# Abraham and Minkowski momenta: from the dipole Lagrangian to photon drag in Ge and Si

Two momentum densities can be assigned to light in a dielectric, those of Abraham and of Minkowski:

$$\mathbf g_A=\frac{\mathbf E\times\mathbf H}{c^2},\qquad \mathbf g_M=\mathbf D\times\mathbf B .$$

The six problems below pair the first with the kinetic momentum of matter and the second with its canonical momentum. They end with the photon-drag voltage, which builds up along a semiconductor bar when absorbed light pushes the free carriers.

**Premises and conventions.** Units are SI. Matter is isotropic, nonmagnetic and nonrelativistic. It consists of dipoles that respond linearly to the macroscopic field, without a local-field correction. Terms of order $v/c$ are dropped from the constitutive relations, so $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$ and $\mathbf H=\mathbf B/\mu_0$.

Plane waves travel along $z$, with $\mathbf E$ along $x$ and $\mathbf B$ along $y$. Complex amplitudes multiply $e^{-i\omega t}$, angle brackets denote a cycle average, and a prime denotes $\partial/\partial\omega$. The phase index $n$ defines the susceptibility $\chi=n^2-1$, the wave number $k=n\omega/c$ and the group index $n_g=n+\omega n'$. The medium is transparent in Problems 1 to 4.

## Problem 1. Two ways to divide one total momentum

A neutral atom of mass $m$ has its centre of mass at $\mathbf R$, velocity $\mathbf v=\dot{\mathbf R}$ and electric dipole moment $\mathbf d$. Find its canonical momentum in the multipolar gauge, in which it couples to the fields rather than to the potentials. Then sum over all atoms of the medium.

**Solution.** The charges $q_i$ of the atom contribute $\sum_i q_i(\dot{\mathbf r}_i\cdot\mathbf A-\phi)$ to the Lagrangian. To first order in the internal displacements and their velocities, this sum is

$$\dot{\mathbf d}\cdot\mathbf A+(\mathbf d\cdot\nabla)(\mathbf v\cdot\mathbf A-\phi),$$

with the potentials evaluated at $\mathbf R$. Subtracting a total time derivative leaves the equations of motion unchanged. The Power–Zienau–Woolley transformation, in dipole order, subtracts

$$\frac{d}{dt}(\mathbf d\cdot\mathbf A)=\dot{\mathbf d}\cdot\mathbf A+\mathbf d\cdot\partial_t\mathbf A+\mathbf d\cdot(\mathbf v\cdot\nabla)\mathbf A .$$

The remaining terms combine into $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. With $\mathcal L_{\rm int}$ describing the internal motion,

$$\mathcal L=\tfrac12mv^2+\mathcal L_{\rm int}+\mathbf d\cdot(\mathbf E+\mathbf v\times\mathbf B).\tag{1}$$

Since $\mathbf d\cdot(\mathbf v\times\mathbf B)=-\mathbf v\cdot(\mathbf d\times\mathbf B)$, the canonical momentum is

$$\mathbf p=\frac{\partial\mathcal L}{\partial\mathbf v}=m\mathbf v-\mathbf d\times\mathbf B.\tag{2}$$

Before the transformation the same derivative gives $m\mathbf v+(\mathbf d\cdot\nabla)\mathbf A$. The canonical momentum therefore depends on the gauge, while the kinetic momentum $m\mathbf v$ does not. From here on, "canonical" refers to the multipolar gauge.

Summing Eq. (2) over the atoms replaces the dipoles by the polarization $\mathbf P$:

$$\mathbf p_{\rm kin}-\mathbf p_{\rm can}=\int\mathbf P\times\mathbf B\,dV .$$

The field densities differ by the same expression, because $\mathbf g_A=\varepsilon_0\mathbf E\times\mathbf B$ and hence $\mathbf g_M-\mathbf g_A=\mathbf P\times\mathbf B$. Writing $\mathbf p_A$ and $\mathbf p_M$ for their volume integrals gives

$$\boxed{\mathbf p_{\rm kin}+\mathbf p_A=\mathbf p_{\rm can}+\mathbf p_M}\tag{3}$$

For an isolated system, Maxwell's equations and the Lorentz force conserve the left side. Both sides are thus the same conserved total, divided differently between matter and light.

## Problem 2. Momentum per photon in a dispersive medium

A narrow-band pulse has the field $E=\mathcal E(z,t)\cos\theta$, with $\theta=kz-\omega t$ and a real, slowly varying envelope $\mathcal E$. Find the two momenta per photon, and show how $\hbar k$ enters Eq. (3). Work to first order in the derivatives of the envelope, with the atoms taken at rest when the force is evaluated.

**Solution.** Brillouin's formula gives the mean energy density of such a pulse in a transparent medium, including the energy stored in the dipoles:

$$u=\frac{\varepsilon_0\mathcal E^2}{4}\left[(\omega n^2)'+n^2\right]=\tfrac12\varepsilon_0\,n\,n_g\,\mathcal E^2 .$$

Faraday's law gives $B=nE/c$ to leading order. The mean momentum densities are then

$$g_A=\frac{\varepsilon_0n\mathcal E^2}{2c}=\frac{u}{n_gc},\qquad g_M=n^2g_A=\frac{n^2u}{n_gc}.$$

A pulse of energy $U$ contains $U/\hbar\omega$ photons, so the values per photon are

$$p_A=\frac{\hbar\omega}{n_gc},\qquad p_M=\frac{n}{n_g}\,\hbar k.\tag{4}$$

The integral of $\mathbf D\times\mathbf B$ equals $\hbar k$ per photon when $n_g=n$. With dispersion, a further term has to be located in the matter.

The Euler–Lagrange equation of Eq. (1), at $\mathbf v=0$, makes the canonical momentum density of the matter obey $\partial_tg_{\rm can}=\langle P\,\partial_zE\rangle$. Expanding the susceptibility about the carrier frequency gives

$$P=\varepsilon_0\left(\chi\,\mathcal E\cos\theta-\chi'\,\partial_t\mathcal E\,\sin\theta\right).$$

Multiplying by $\partial_zE=\partial_z\mathcal E\cos\theta-k\mathcal E\sin\theta$ and averaging yields

$$\partial_tg_{\rm can}=\frac{\varepsilon_0\chi}{4}\,\partial_z\mathcal E^2+\partial_tg_d,\qquad g_d=\frac{\varepsilon_0k\chi'}{4}\,\mathcal E^2.\tag{5}$$

The first term is the gradient force density. The second is the time derivative of a density $g_d$ that is proportional to $\mathcal E^2$ and so travels with the pulse.

We assign $g_d$ to the wave by defining $\tilde g_M=g_M+g_d$ and $\tilde g_{\rm can}=g_{\rm can}-g_d$, which leaves the sum unchanged. From $\chi'=2nn'$ follows $k\chi'=2n^2(n_g-n)/c$, and therefore

$$\tilde g_M=\frac{\varepsilon_0n^2\mathcal E^2}{2c}\left[n+(n_g-n)\right]=\frac{nu}{c}.$$

The Minkowski momentum with its dispersive term is thus $\hbar k$ per photon. For one photon, Eq. (3) becomes

$$\boxed{p_{\rm kin}+\frac{\hbar\omega}{n_gc}=\tilde p_{\rm can}+\frac{n\hbar\omega}{c}}\tag{6}$$

By Eq. (5), $\tilde p_{\rm can}$ changes at a rate equal to the total gradient force. Without dispersion $g_d$ vanishes and the tildes can be dropped.

## Problem 3. The displacement of a transparent block

A one-photon pulse crosses a free block of mass $M$ and length $L$ that is initially at rest. The index rises and falls so gradually at the faces that reflection is neglected. These ramps and the pulse are short compared with $L$. Find the displacement of the block to first order in $\hbar\omega/Mc^2$, first from the centre of energy and then from the forces.

**Solution by the centre of energy.** The centre of energy of an isolated system moves uniformly. Let $Z$ be the position of the block's centre of mass and $z_p$ that of the pulse. Then $Mc^2\dot Z+\hbar\omega\,\dot z_p$ keeps its initial value $\hbar\omega c$.

Inside the block the pulse moves at $\dot z_p=c/n_g$, so

$$p_{\rm kin}=M\dot Z=\frac{\hbar\omega}{c}\left(1-\frac1{n_g}\right).\tag{7}$$

The total momentum is the incoming $\hbar\omega/c$. Subtracting Eq. (7) leaves $\hbar\omega/(n_gc)$ for the light, which is the Abraham value of Eq. (4).

The block moves during the transit time $n_gL/c$ and stops when the pulse leaves. Its displacement is

$$\boxed{\Delta Z=(n_g-1)\,\frac{L\,\hbar\omega}{Mc^2}}\tag{8}$$

For $n_g>1$ it points along the beam.

**Solution by the forces.** In the entrance ramp Eq. (5) holds with the local $\chi(z)$. Without reflection or loss, the same energy per area crosses every plane of the ramp:

$$W=\tfrac12\varepsilon_0cn\int\mathcal E^2\,dt .$$

Integrate the gradient force over $z$ by parts, and then over time until the pulse is inside. With $\partial_z\chi=2n\,\partial_zn$, the impulse per area is

$$-\frac{\varepsilon_0}{4}\int dz\;\partial_z\chi\int\mathcal E^2\,dt=-\frac Wc\int\partial_zn\,dz=-(n-1)\frac Wc .$$

Per photon, the block therefore has $\tilde p_{\rm can}=(1-n)\hbar\omega/c$, which points against the beam for $n>1$. Inserting this in Eq. (6) gives

$$p_{\rm kin}=\frac{\hbar\omega}{c}\left[(1-n)+n-\frac1{n_g}\right],$$

in agreement with Eq. (7). The phase index cancels, and the group index sets the motion of the block.

## Problem 4. Recoil, Doppler shift and diffraction

A guest atom of mass $m$ and transition frequency $\omega_0$ moves freely through the medium, which is at rest. Its velocity along the beam is $v$. Find its recoil and its resonance condition for the absorption of one photon. Then find the first diffraction minimum of a slit of width $b$ immersed in the medium.

**Solution.** The Legendre transform of Eq. (1) is the Hamiltonian

$$\mathcal H=\frac{(\mathbf p+\mathbf d\times\mathbf B)^2}{2m}+\mathcal H_{\rm int}-\mathbf d\cdot\mathbf E .$$

The operator $-i\hbar\nabla$ represents the canonical momentum $\mathbf p$. To first order in the field, each term that absorbs a photon contains the factor $e^{ikz}$, with $z$ the position of the atom. The commutator

$$[p_z,e^{ikz}]=\hbar k\,e^{ikz}$$

shows that absorption raises $p_z$ by $\hbar k$. Before and after the pulse $\mathbf B$ vanishes at the atom, and Eq. (2) makes the canonical and kinetic momenta equal. The lasting **recoil** is therefore

$$m\,\Delta v=\hbar k=\frac{n\hbar\omega}{c}.\tag{9}$$

Energy conservation requires $\hbar\omega=\hbar\omega_0+[(mv+\hbar k)^2-(mv)^2]/2m$, or

$$\omega=\omega_0+kv+\frac{\hbar k^2}{2m}.$$

The **Doppler shift** is $kv=n\omega v/c$, and the last term is the recoil shift. Both contain the phase index through $k$.

For **diffraction**, take a scalar wave that is uniform across the slit. Its amplitude for the transverse momentum $p_x=\hbar k_x$ is proportional to

$$\int_{-b/2}^{b/2}e^{-ip_xx/\hbar}\,dx=\frac{2\hbar}{p_x}\sin\frac{p_xb}{2\hbar},$$

with a first zero at $p_x=2\pi\hbar/b$. Every propagating component has a wave vector of length $k$. For $kb>2\pi$ the first minimum thus lies at the angle $\vartheta$ given by

$$\sin\vartheta=\frac{2\pi\hbar/b}{\hbar k}=\frac{\lambda_0}{nb},$$

where $\lambda_0$ is the vacuum wavelength. All three effects follow from the spatial phase of the wave and involve the canonical momentum $\hbar k$.

## Problem 5. The photon-drag voltage

A bar has a lossless, nondispersive lattice of relative permittivity $\varepsilon_b=n_b^2$. It contains Drude carriers of charge $q$, effective mass $m$, constant relaxation time $\tau$ and uniform density $N$. A steady wave has the intensity $I_0$ at $z=0$ inside the bar, and no wave is reflected. Find the momentum that the carriers receive per absorbed photon, and the open-circuit voltage between $z=0$ and $z=L$. Take the temperature as uniform and neglect diffusion.

**Solution.** Let $\mathcal E$ now be the complex field amplitude. The equation $m(\dot v_x+v_x/\tau)=qE$ gives the velocity amplitude

$$\hat v=\frac{q\tau\,\mathcal E}{m(1-i\omega\tau)}.$$

The current $Nq\hat v$ makes the index complex:

$$(n+i\kappa)^2=\varepsilon_b+\frac{iNq^2\tau}{\varepsilon_0m\omega(1-i\omega\tau)}.\tag{10}$$

The intensity $I=\tfrac12\varepsilon_0cn|\mathcal E|^2$ decays as $I_0e^{-\alpha z}$, with $\alpha=2\kappa\omega/c$. Each carrier absorbs the mean power

$$w=\tfrac12\,\mathrm{Re}(q\hat v^*\mathcal E)=\frac{q^2\tau|\mathcal E|^2}{2m(1+\omega^2\tau^2)},$$

and the imaginary part of Eq. (10) gives $Nw=\alpha I$.

The force along the beam is the magnetic Lorentz force $qv_xB$. The amplitude of $B$ is $(n+i\kappa)\mathcal E/c$, so the mean force is

$$F=\frac{1}{2c}\,\mathrm{Re}\left[q\hat v^*(n+i\kappa)\mathcal E\right]=\frac wc\,(n+\kappa\omega\tau).$$

A carrier absorbs photons at the rate $w/\hbar\omega$. Its momentum gain per absorbed photon is therefore

$$p_{\rm abs}=\frac{\hbar\omega}{c}\,(n+\kappa\omega\tau).$$

The first term is the recoil $\hbar k$ of Eq. (9). The second is the gradient force of the decaying wave on a carrier, whose polarizability has the real part $-q^2\tau^2/[m(1+\omega^2\tau^2)]$.

The real and imaginary parts of Eq. (10) combine to $n^2-\kappa^2=\varepsilon_b-2n\kappa\omega\tau$. Completing the square gives

$$p_{\rm abs}=\frac{\hbar\omega}{c}\sqrt{\varepsilon_b+\kappa^2(1+\omega^2\tau^2)}.\tag{11}$$

Up to a correction of second order in $\kappa$, this is the Minkowski momentum $n_b\hbar\omega/c$ of the undoped lattice.

In an open circuit the mean drift vanishes, so a static field $E_s=-F/q$ balances the force. The potential of the downstream contact relative to the upstream one is $V=-\int_0^LE_s\,dz$. With $w=\alpha I/N$,

$$\boxed{V=\frac{p_{\rm abs}}{\hbar\omega}\,\frac{I_0\,(1-e^{-\alpha L})}{qN}}\tag{12}$$

The downstream contact is positive for holes and negative for electrons.

## Problem 6. Germanium and silicon in the far infrared

Light of vacuum wavelength 0.1 mm falls on bars of length 10 mm. Its photon energy, 12.4 meV, lies below the band gaps of Ge, 0.66 eV, and Si, 1.12 eV (300 K values compiled by Wing, 2021).

Assume that each lattice is lossless and nondispersive, with $\varepsilon_b$ equal to the static dielectric constant: 16.2 for Ge and 11.7 for Si (300 K values compiled by the Ioffe Institute). The results below belong to this model.

1. Find the two momenta per photon in the undoped bars. Find the displacement of a free bar of mass 1 g, with reflection-free faces, when a pulse of 1 mJ crosses it.
2. Dope both bars with holes, using the assumed parameters $N$ = 10¹⁵ cm⁻³, $m$ = 0.3 electron masses and $\tau$ = 0.2 ps. Find the drag voltage at $I_0$ = 1000 W/cm². Compare it with the voltage $V_A$ obtained by putting the Abraham momentum of the lattice in place of $p_{\rm abs}$.
3. For $\kappa\to0$, find where the momentum given to the carriers comes from.

**Solution to part 1.** Without dispersion $n_g=n=n_b$. The displacements caused by the photons add, so the pulse energy replaces $\hbar\omega$ in Eq. (8).

| Undoped bar | Ge | Si |
|---|---|---|
| Minkowski momentum in units of $\hbar\omega/c$, $n_b$ | 4.02 | 3.42 |
| Abraham momentum in units of $\hbar\omega/c$, $1/n_b$ | 0.248 | 0.292 |
| Kinetic momentum of the bar in units of $\hbar\omega/c$, Eq. (7) | 0.752 | 0.708 |
| Displacement by the pulse (m) | 3.37 × 10⁻¹⁹ | 2.69 × 10⁻¹⁹ |

**Solution to part 2.** The assumed carriers have $\omega\tau$ = 3.77. Equation (10) supplies $\kappa$ and $\alpha$, and Eqs. (11) and (12) give the momentum transfer and the voltage.

| Doped bar | Ge | Si |
|---|---|---|
| Extinction coefficient $\kappa$ | 9.22 × 10⁻⁴ | 0.00109 |
| Absorption coefficient $\alpha$ (cm⁻¹) | 1.16 | 1.36 |
| Absorbed fraction $1-e^{-\alpha L}$ | 0.686 | 0.744 |
| Relative excess of $p_{\rm abs}$ over $n_b\hbar\omega/c$ | 3.98 × 10⁻⁷ | 7.64 × 10⁻⁷ |
| Drag voltage $V$ (mV) | 0.575 | 0.530 |
| Comparison value $V_A$ (mV) | 0.0355 | 0.0453 |

The ratio $V/V_A$ is 16.2 for Ge and 11.7 for Si. It equals $\varepsilon_b$ apart from the relative excess in the table. At equal carrier density and equal absorbed intensity, the Ge model gives 1.18 times the voltage of the Si model, which to the same accuracy is the ratio of their indices.

The drag voltages of Ge and Si merge into one plateau at low hole density, because for $\alpha L\ll1$ the absorbed fraction is proportional to $N/n_b$ and cancels both the density and the index in Eq. (12). The figure shows $V$ and $V_A$ against $N$ for a vacuum wavelength of 0.1 mm, $L$ = 10 mm and $I_0$ = 1000 W/cm², with the assumed $m$ and $\tau$ held fixed. For $\alpha L\gg1$ nearly all the light is absorbed and the voltages fall as $1/N$, while in both regimes $V_A$ lies below $V$ by a factor close to $\varepsilon_b$.

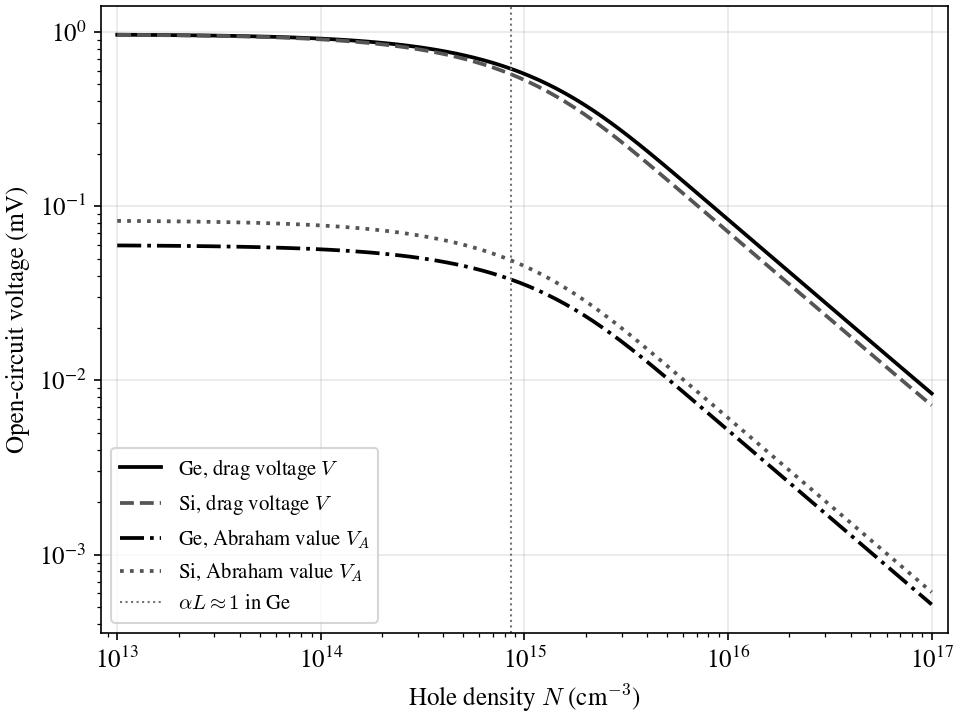

**Solution to part 3.** Count the impulses delivered by the light, in units of $\hbar\omega/c$. The total momentum is 1 at every stage. While the photon travels in the bar, the field holds $1/n_b$ and the lattice holds the kinetic momentum $1-1/n_b$.

On absorption the field momentum vanishes and the carriers receive $n_b$. Conservation leaves the lattice with $1-n_b$, which is the canonical momentum it acquired on entry in Problem 3. The carriers' gain therefore has two sources:

$$n_b=\underbrace{\frac1{n_b}}_{\text{field}}+\underbrace{\left(n_b-\frac1{n_b}\right)}_{\text{lattice}} .$$

The lattice term is $\int\mathbf P\times\mathbf B\,dV$ per photon, the difference between kinetic and canonical momentum found in Problem 1. It supplies the fraction $1-1/\varepsilon_b$ of the drag, which is 93.8 percent in the Ge model and 91.5 percent in the Si model. The Abraham momentum thus fixes the displacement of the transparent bar, while the Minkowski momentum, the sum of the field and lattice terms, fixes the drag voltage.